In a model chain of alternating heavy and light atoms, one heavy atom's site hosts a defect. Two explanations give the same highest vibration frequency: a lighter atom on unchanged springs, or an atom of the usual mass on stiffer springs. Your spectrometer locates each line to within ±0.05 THz.

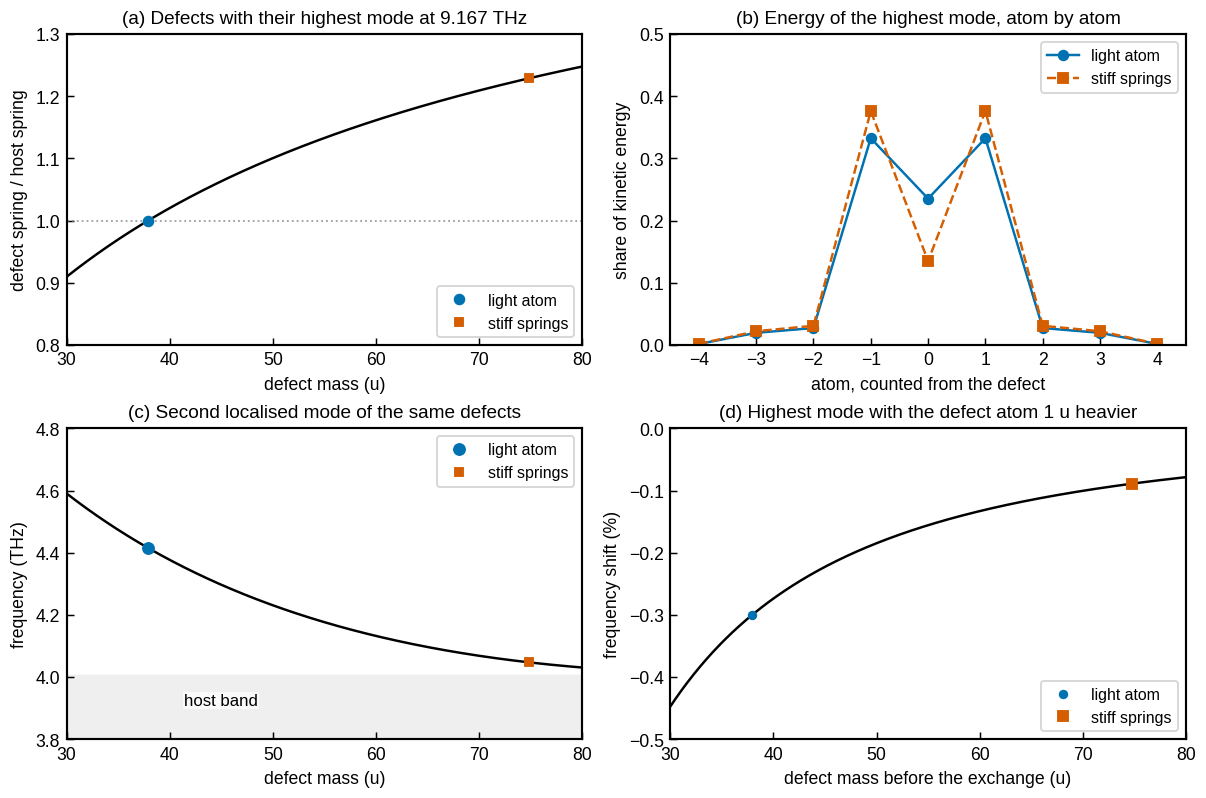

Assuming every localised mode can be detected, which single test could tell the explanations apart?

**A.** Average many measurements of the highest mode.

**B.** Make the defect atom 1 u heavier and measure the highest mode's shift.

**C.** Search for a second localised mode above the grey host band.

**D.** Find out whether the defect atom or one nearest neighbour carries more kinetic energy in the highest mode.

**Answer: C.** In panel (c), the two markers are separated by several times the uncertainty. A line at the blue marker's height supports the light atom; one close to the band edge supports stiff springs.

- **A** fails because both explanations predict 9.167 THz, however precise the average.
- **B** fails at this resolution. The shifts in (d) differ by about 0.2% of 9.167 THz, only 0.02 THz.
- **D** fails because the answer is the same for both: compare atoms 0 and 1 along each line in (b).

The calculation behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The machine was shared with other jobs.
